SEPARATING OSCILLATOR NOISE FROM QUBIT DEPHASING

A ring oscillator at 1 GHz supplies both π/2 pulses of a Ramsey sequence on a model silicon spin qubit. Two data sets are given. From them you will infer three parameters: the strength K of the oscillator's white frequency noise, the qubit's own dephasing rate g, and the contrast A at zero delay.

The data were made for this exercise and are rounded. The quoted errors are independent standard errors and include the rounding.

Phase noise, each level with error 0.2 dB:

  offset 0.5 MHz:  −83.9 dBc/Hz
  offset 1 MHz:  −90.0 dBc/Hz
  offset 2 MHz:  −96.2 dBc/Hz
  offset 4 MHz:  −101.9 dBc/Hz

Ramsey contrast, each value with error 0.01:

  delay t₁ = 10 µs:  V₁ = 0.70
  delay t₂ = 30 µs:  V₂ = 0.43
  delay t₃ = 50 µs:  V₃ = 0.26

THE MODEL

Let φ(t) be the oscillator's phase deviation in radians and S(f) its one-sided spectral density, in rad²/Hz. The single-sideband phase noise is defined as L(f) = S(f)/2. A level ℓ in dBc/Hz means L = 10^(ℓ/10) per hertz.

The premises are:

• The frequency noise is stationary, Gaussian and white, so L(f) = K/f², with K in hertz.
• The pulses are so short that φ is constant during each of them.
• The mean oscillator frequency equals the qubit frequency.
• The qubit's own dephasing is independent of the oscillator and multiplies the contrast by exp(−gt).

A phase θ added to the second pulse is stepped to trace a fringe. With Δφ = φ(t) − φ(0), the measured probability is

  P = ½[1 + A exp(−gt) ⟨cos(θ + Δφ)⟩].

The contrast V is the factor that multiplies cos θ inside the bracket after averaging.

STEP 1. FROM SPECTRUM TO DECAY

Pause and predict: does the variance of Δφ grow as t or as t²?

A phase component at frequency f enters the difference φ(t) − φ(0) with the squared weight 4 sin²(πft). Since S(f)/2 = K/f²,

  ⟨Δφ²⟩ = ∫₀^∞ S(f) · 4 sin²(πft) df = 8 ∫₀^∞ (K/f²) sin²(πft) df.

Substitute u = πft. The integral becomes 8πKt ∫₀^∞ (sin²u/u²) du, and the remaining integral equals π/2. Therefore

  ⟨Δφ²⟩ = 4π²Kt.

The variance grows as t: the phase diffuses.

For a Gaussian Δφ of zero mean, ⟨cos(θ + Δφ)⟩ = cos θ · exp(−⟨Δφ²⟩/2). The oscillator thus contributes the factor exp(−t/T), with

  T = 1/(2π²K) = 1/(2π²f²L(f)).

A second route checks the factor 2π². The carrier's correlation function is exp(−2π²K|τ|). Its Fourier transform, normalised to unit total power, is the line K/(f² + π²K²). Multiplied by f², this tends to K as f grows, which returns the sideband level K/f².

With the qubit's own dephasing included,

  V(t) = A exp(−Γt),  Γ = 2π²K + g.

STEP 2. INFER K

Pause and predict: what should happen to the four levels if 20 log₁₀(f/f₀) is added to each, with f₀ = 1 MHz?

If L = K/f², the sum is the level at f₀, whatever f was. The four reduced levels should agree within their errors. They are

  -89.92, -90.00, -90.18 and -89.86 dBc/Hz.

Their mean is ȳ = -89.99 dBc/Hz, and each lies within 0.2 dB of it. The data are consistent with the 1/f² law. For equal errors the mean is also the least-squares estimate, so

  K = f₀² · 10^(ȳ/10) per hertz = 1000 Hz.

Now carry the error through. Since ln K contains ȳ ln(10)/10, a small change δȳ gives

  δK/K = (ln 10/10) δȳ.

Averaging four independent readings halves the error of one. The relative error of K is therefore (ln 10/10) × 0.1 = 2.3 %. To first order, T has the same relative error, because it is proportional to 1/K:

  2π²K = 19.8 ± 0.46 per ms
  T = 50.5 ± 1.2 µs.

This T is the coherence time that the oscillator would allow if g were zero.

STEP 3. INFER THE TOTAL DECAY RATE

Pause and predict: which combination of V₁ and V₃ is free of the unknown A?

It is their ratio:

  Γ = ln(V₁/V₃)/(t₃ − t₁) = 24.8 per ms.

A change δV in a contrast changes its logarithm by δV/V. With σ = 0.01 for each reading,

  σ_Γ = √[(σ/V₁)² + (σ/V₃)²]/(t₃ − t₁) = 1.0 per ms.

The smaller contrast V₃ contributes the larger part of this error, because σ is divided by V.

The middle reading was not used, so it can test the shape of the decay. The delay t₂ lies halfway between t₁ and t₃. An exponential therefore predicts the geometric mean,

  V₂ = √(V₁V₃) = 0.427,

which differs from the reading 0.43 by less than the reading error. A decay of the form A exp(−(t/τ)²) would make ln V linear in t². Through the same outer points it predicts 0.503. That misses the reading by more than five standard errors, with the errors of all three contrasts included. The data favour the exponential over this alternative.

STEP 4. SEPARATE THE QUBIT FROM THE OSCILLATOR

Pause and predict: should you subtract times or rates?

The two decay factors multiply, so their exponents add. Subtract rates:

  g = Γ − 2π²K = 4.97 per ms.

The phase-noise and Ramsey errors are independent, so their variances add:

  σ_g = √[σ_Γ² + (2π²σ_K)²] = 1.1 per ms.

Here σ_K is the error of K from Step 2. The result lies more than four standard errors above zero. The Ramsey data contribute the larger share of σ_g.

The contrast at zero delay follows from the first reading:

  A = V₁ exp(Γt₁) = V₁(V₁/V₃)^a,  a = t₁/(t₃ − t₁).

V₁ appears twice, so collect its powers before propagating the error:

  σ_A/A = √[((1 + a)σ/V₁)² + (aσ/V₃)²].

This gives A = 0.897 ± 0.018.

The decay due to the oscillator alone runs much closer to the full decay than the one due to the qubit alone. The three curves show the contrast against the delay t for A = 0.897, with 2π²K = 19.8 per ms and g = 4.97 per ms, where each single-source curve sets the other rate to zero. The outer two readings fix the full curve, and the middle one falls close to it.

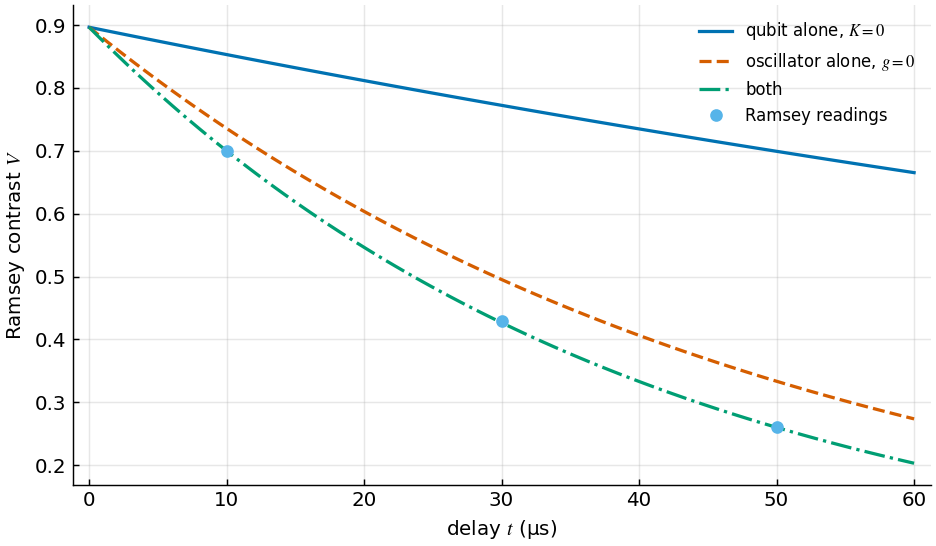

STEP 5. TEST A SHARED ERROR

Pause and predict: if all four phase-noise levels were too low by the same b decibels, would averaging reduce the effect?

It would not. The mean shifts by the full b, and the true K is larger than the inferred one by the factor 10^(b/10). The inferred g vanishes when this factor raises 2π²K to Γ:

  b = 10 log₁₀[Γ/(2π²K)] = 0.97 dB.

A common calibration error of this size would account for all the decay assigned to the qubit. The stated σ_g rests on the premise that the reading errors are independent.

ANSWER

  K = 1000 ± 23 Hz
  g = 4.97 ± 1.1 per ms
  A = 0.897 ± 0.018

The oscillator alone would limit the coherence time to 50.5 µs. Together with the qubit's own dephasing, the decay time is 1/Γ = 40.4 µs.